Weak-cooling optimum thickness of a heat-spreading plate

A round metal plate spreads the heat of a power transistor before a coolant takes it up. A thicker plate spreads the heat further sideways and also lengthens the path through the metal. The two effects balance at one thickness, and under weak cooling that thickness contains neither the conductivity of the plate nor the film coefficient.

1. Model, conventions and result

The plate has radius b, thickness t and constant isotropic conductivity k. The coordinate z runs from the heated face, z = 0, to the cooled face, z = t. The transistor supplies the power Q with uniform flux q = Q/(πa²) through the centred disc r < a, where 0 < a < b. The rest of the heated face and the rim are adiabatic. The cooled face obeys −k ∂T/∂z = hT, with T measured from the coolant temperature and h uniform. The state is steady.

The resistance R is the mean temperature over the source disc divided by Q. The thickness t is varied at fixed a, b, k, h and Q. Define

s = a/b,  τ = t/b,  B = hb/k,  q̄ = Q/(πb²) = s²q,

and let δ₁ < δ₂ < … be the positive zeros of J₁. Sums run over n = 1, 2, …, and δ inside a sum stands for δₙ.

Result. In the limit B → 0 at fixed s, R has its minimum at the single root τ₀ of

F(τ) = (4/s²) Σ J₁(δs)² / [δ² J₀(δ)² sinh²(δτ)] = 1.  (1)

Hence t/b = τ₀ depends on s alone.

The root exists and is single. Each term of F falls or is zero as τ grows. The first term is positive, because 0 < δ₁s < δ₁ and J₁ has no zero between 0 and δ₁. This term grows without bound as τ → 0, and F → 0 as τ → ∞. F therefore passes through 1 once.

2. First derivation: solve for the field, then differentiate the resistance

Step 1. Expand the supplied flux. The functions J₀(δₙr/b) have zero slope at r = b, since J₀′ = −J₁. Together with the constant they form a complete orthogonal set on the disc with weight r. Two integrals are needed:

∫₀ˢ x J₀(δx) dx = s J₁(δs)/δ,  ∫₀¹ x J₀(δx)² dx = J₀(δ)²/2.  (2)

The flux entering at z = 0 is therefore q̄ + Σ qₙ J₀(δₙr/b), with

qₙ = 2 q s J₁(δₙs) / [δₙ J₀(δₙ)²].

Step 2. Solve each mode. The constant part carries q̄ straight through the plate and the film. It contributes q̄t/k + q̄/h to the temperature of the heated face. For the n-th part write the temperature as (qₙb/k) J₀(δₙr/b) Zₙ(ζ), with ζ = z/b. Laplace's equation gives Zₙ″ = δₙ²Zₙ. The face conditions are −Zₙ′(0) = 1 and −Zₙ′(τ) = B Zₙ(τ). Their solution is

Zₙ(ζ) = {δ cosh[δ(τ − ζ)] + B sinh[δ(τ − ζ)]} / {δ [δ sinh(δτ) + B cosh(δτ)]},  δ = δₙ.  (3)

Step 3. Average over the source. By (2) the mean of J₀(δₙr/b) over r < a is 2J₁(δₙs)/(δₙs). Multiply this by qₙb/k and by Zₙ(0), add the constant part, and divide by Q = πb²s²q. The result is

R = 1/(πb²h) + g(τ)/(πkb),

g(τ) = τ + (4/s²) Σ J₁(δs)² Zₙ(0) / [δ² J₀(δ)²].  (4)

The film term 1/(πb²h) does not contain t, so R and g have their minimum at the same thickness.

Step 4. Differentiate. From (3),

dZₙ(0)/dτ = −(δ² − B²) / [δ sinh(δτ) + B cosh(δτ)]².

For τ bounded away from zero these derivatives fall exponentially with δ. The series of derivatives converges uniformly there, and termwise differentiation is allowed. Thus

dg/dτ = 1 − F_B(τ),

F_B(τ) = (4/s²) Σ J₁(δs)² (δ² − B²) / {δ² J₀(δ)² [δ sinh(δτ) + B cosh(δτ)]²}.  (5)

Step 5. Take the weak-cooling limit. Let 0 < B < δ₁. Every fraction (δ² − B²)/[δ sinh(δτ) + B cosh(δτ)]² is then positive and smaller than 1/sinh²(δτ). The terms of F bound those of F_B, and the limit may be taken term by term: F_B(τ) → F(τ) for every τ > 0.

The terms of F_B also do not increase with τ, and the first one decreases. As τ → 0 this first term tends to a value proportional to (δ₁² − B²)/B², which exceeds 1 once B is small enough. As τ → ∞, F_B → 0. For such B the slope 1 − F_B changes sign once, from negative to positive, and R has one minimum. As B → 0 its position tends to the root of F(τ) = 1, which is equation (1).

3. Second derivation: add a slice to the cooled face

This route finds the change of resistance from Green's identity, without computing the resistance or the field inside the plate.

Step 1. State the limiting problem. All the power leaves through the film, so the mean of T over the cooled face is Q/(πb²h). Write T = Q/(πb²h) + θ. Then θ has zero mean over the cooled face, and there −k ∂θ/∂z = q̄ + hθ. Weak cooling means that hθ is dropped against q̄. The limiting problem is

∇²θ = 0 in the plate,
−k ∂θ/∂z = q on the source and 0 on the rest of the heated face,
∂θ/∂r = 0 on the rim,
−k ∂θ/∂z = q̄ and ∫θ dA = 0 on the cooled face.  (6)

The resistance is R = 1/(πb²h) + P, where QP is the source mean of θ.

Step 2. Compare two plates. Let θ and P belong to thickness t, and θ′ and P′ to thickness t + Δ with Δ > 0. Both functions are harmonic for 0 < z < t, so Green's second identity there reads

∫ (θ′ k ∂θ/∂n − θ k ∂θ′/∂n) dA = 0

over the whole surface, with n the outward normal. The rim gives nothing. The heated face gives q∫(θ′ − θ) dA over the source, which is Q²(P′ − P). Moving the part from z = t to the other side gives

Q²(P′ − P) = ∫ [q̄ θ′ + θ k ∂θ′/∂z] dA at z = t.  (7)

Step 3. Evaluate to first order in Δ. The plane z = t carries the whole power Q in the thicker plate, and so does every plane between t and t + Δ. The mean of θ′ therefore falls by q̄Δ/k across the added slice and reaches zero at its lower face. The first term of (7) is

q̄ · (q̄Δ/k) · πb² = Q²Δ/(πb²k).

For the second term, let ∇ᵣ² be the Laplacian in the plane. Since ∂²θ′/∂z² = −∇ᵣ²θ′,

k ∂θ′/∂z at z = t equals −q̄ + kΔ ∇ᵣ²θ′ + terms of order Δ².

The expansion is legitimate because θ′ + q̄z/k has zero slope at the lower face and continues smoothly through it by reflection. The part −q̄ drops out, since ∫θ dA = 0. To this order θ′ may be replaced by θ in ∇ᵣ²θ′. Integration by parts with zero slope at the rim turns the rest into −kΔ ∫(∂θ/∂r)² dA. Dividing by Q²Δ and letting Δ → 0 gives

dR/dt = 1/(πb²k) − (k/Q²) ∫ (∂θ/∂r)² dA at z = t.  (8)

The first term is the resistance of the longer path. The second is the gain from sideways conduction in the added slice. The slope vanishes when

(1/πb²) ∫ (k ∂θ/∂r)² dA = q̄² at z = t.  (9)

At the optimum the root-mean-square lateral flux along the cooled face equals the uniform flux leaving through it.

Step 4. Find the temperature of the cooled face. Apply Green's identity to θ and the harmonic test function

w = J₀(δₙr/b) cosh(δₙz/b).

Its normal slope is zero on the heated face and on the rim. The flux q̄ on the cooled face is uniform, and its product with w integrates to zero because ∫J₀(δₙr/b) dA = 0. What remains is

q ∫ J₀(δₙr/b) dA over the source = k (δₙ/b) sinh(δₙτ) ∫ θ J₀(δₙr/b) dA over the cooled face.

The left side is 2πqab J₁(δₙs)/δₙ by (2). Write θ = Σ cₙ J₀(δₙr/b) on the cooled face. The last integral is then πb²J₀(δₙ)²cₙ, so

cₙ = 2 q a J₁(δₙs) / [k δₙ² J₀(δₙ)² sinh(δₙτ)].  (10)

Step 5. Insert the coefficients. Integration by parts and orthogonality give

∫ (∂θ/∂r)² dA = −∫ θ ∇ᵣ²θ dA = Σ (δ/b)² cₙ² πb² J₀(δ)².

With (10) and q = q̄/s², the left side of (9) becomes

q̄² (4/s²) Σ J₁(δs)² / [δ² J₀(δ)² sinh²(δτ)] = q̄² F(τ).

Condition (9) is therefore F(τ) = 1, which is equation (1). By (8) the slope of R is (1 − F)/(πb²k). It is negative below the root and positive above it, so the root is the minimum.

4. Dependence on the source radius

Equation (1) can be written as

Σ [2J₁(δs)/(δs)]² / [J₀(δ)² sinh²(δτ)] = 1.  (11)

The bracket is the mean of J₀ over the source disc. Its magnitude is below 1 for s > 0, because |J₀| < 1 away from the origin, and it tends to 1 as s → 0. The optimum therefore approaches a finite value as the source shrinks to a point at fixed b. That value is the root of Σ 1/[J₀(δ)² sinh²(δτ)] = 1, and it bounds τ₀ from above for every larger source. At the other end, s → 1, each J₁(δₙs) tends to zero and τ₀ tends to zero: a source that covers the plate needs no spreading.

Roots of (1), with the sums cut after twelve terms:

s = a/b      τ₀ = t/b
→ 0          0.4411
0.1          0.4358
0.25         0.4083
0.5          0.3131
0.75         0.1697

In the last row the twelfth term is 2.0 × 10⁻⁹, against a sum of 1.

5. A plate under a power transistor

Take a model metal plate of radius 20 mm with a source disc of radius 5 mm. Then s = 0.25, and the table gives an optimum thickness of 8.166 mm. Neither k nor h was needed for this value.

The cost of missing the optimum does depend on k. Let the conductivity have the assumed value 400 W/(m K). In the weak-cooling limit, half the optimum thickness raises R by 0.0175 K/W, and twice the optimum thickness raises it by 0.0116 K/W.

The influence of finite cooling follows from (5). To first order in B,

F_B = F − B (8/s²) Σ J₁(δs)² cosh(δτ) / [δ³ J₀(δ)² sinh³(δτ)].

The slope of F is

dF/dτ = −(8/s²) Σ J₁(δs)² cosh(δτ) / [δ J₀(δ)² sinh³(δτ)].

Setting F_B = 1 near τ₀ gives the optimum

τ_B = τ₀ − MB + terms of order B²,

M = Σ (wₙ/δₙ²) / Σ wₙ,  wₙ = J₁(δₙs)² cosh(δₙτ₀) / [δₙ J₀(δₙ)² sinh³(δₙτ₀)].  (12)

M is a weighted mean of 1/δₙ² with weights that are not negative, so 0 < M < 1/δ₁². The relative shift of the thickness is MB/τ₀ = M hb²/(kt). This is where the second small parameter, hb²/(kt), enters. At fixed s it is B divided by the fixed number τ₀, and it vanishes together with B.

For an assumed film coefficient of 1000 W/(m² K), B is 0.0500, M is 0.0629 and hb²/(kt) is 0.122. Equation (12) predicts that the optimum is thinner than the limiting value by 0.0629 mm. The minimum of (4) at this B lies at 8.103 mm, which is thinner by 0.0628 mm. With a second assumed conductivity, 200 W/(m K), the minimum lies at 8.040 mm. The remaining influence of k enters through B, and the limit B → 0 removes it.

Does the conductivity move the optimum in the weak-cooling limit, or only change the cost of missing it? The plot shows the rise of R above its minimum against t in this limit, for a = 5 mm, b = 20 mm and the conductivities 400 and 200 W/(m K). Both curves reach zero at the same thickness, 8.166 mm, while the lower conductivity doubles the rise at every other thickness.

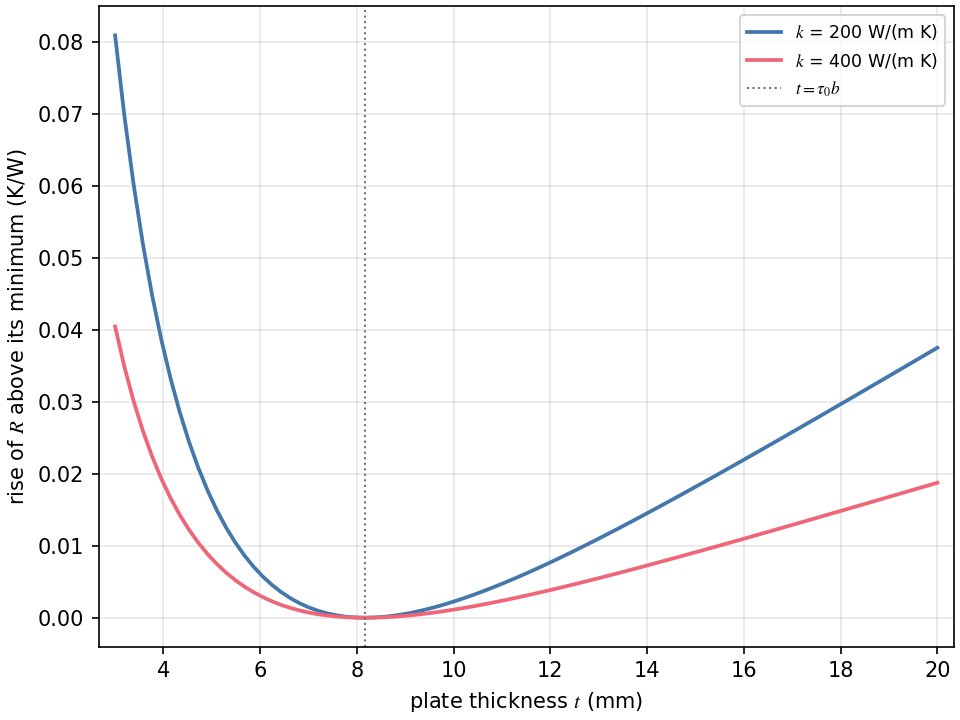

6. What each route assumes

Both routes assume a steady state, constant isotropic k, uniform h, adiabatic surfaces outside the source and the cooled face, and uniform flux over a centred disc. In both, the source radius, the plate radius and the power stay fixed while t changes.

The first route keeps the film condition and lets B → 0 at the end. It needs a geometry in which Laplace's equation separates, and termwise differentiation of the series. In return it provides the correction (12). It also admits other definitions of the source temperature. If R is defined by the temperature at the centre of the disc, J₀(0) = 1 replaces one of the two source means in (11). The stationary condition becomes

Σ [2J₁(δs)/(δs)] / [J₀(δ)² sinh²(δτ)] = 1.  (13)

For the plate above its root is t/b = 0.4243, larger than the value 0.4083 for the mean temperature. It too is free of k.

The second route takes the limit at the start by dropping hθ against q̄ on the cooled face. Its premise is |hθ| ≪ q̄ there. It also requires the source temperature to be averaged with the same weight as the supplied flux, because the heated face in (7) then yields the change of resistance directly. For uniform flux this weight gives the plain mean over the disc. Steps 1 to 3 do not use the circular shape: for any plate of uniform cross-section with an adiabatic rim, (9) holds with the plate area in place of πb² and the in-plane gradient in place of ∂θ/∂r. The circular shape enters in Step 4, through the Bessel functions.

The absence of k has the same origin in both routes. In the weak-cooling limit the heat flux is fixed by Q and the geometry, and k scales all conduction resistances by the common factor 1/k. The film resistance 1/(πb²h) does not change with t. The position of the minimum is then a ratio of lengths fixed by a/b.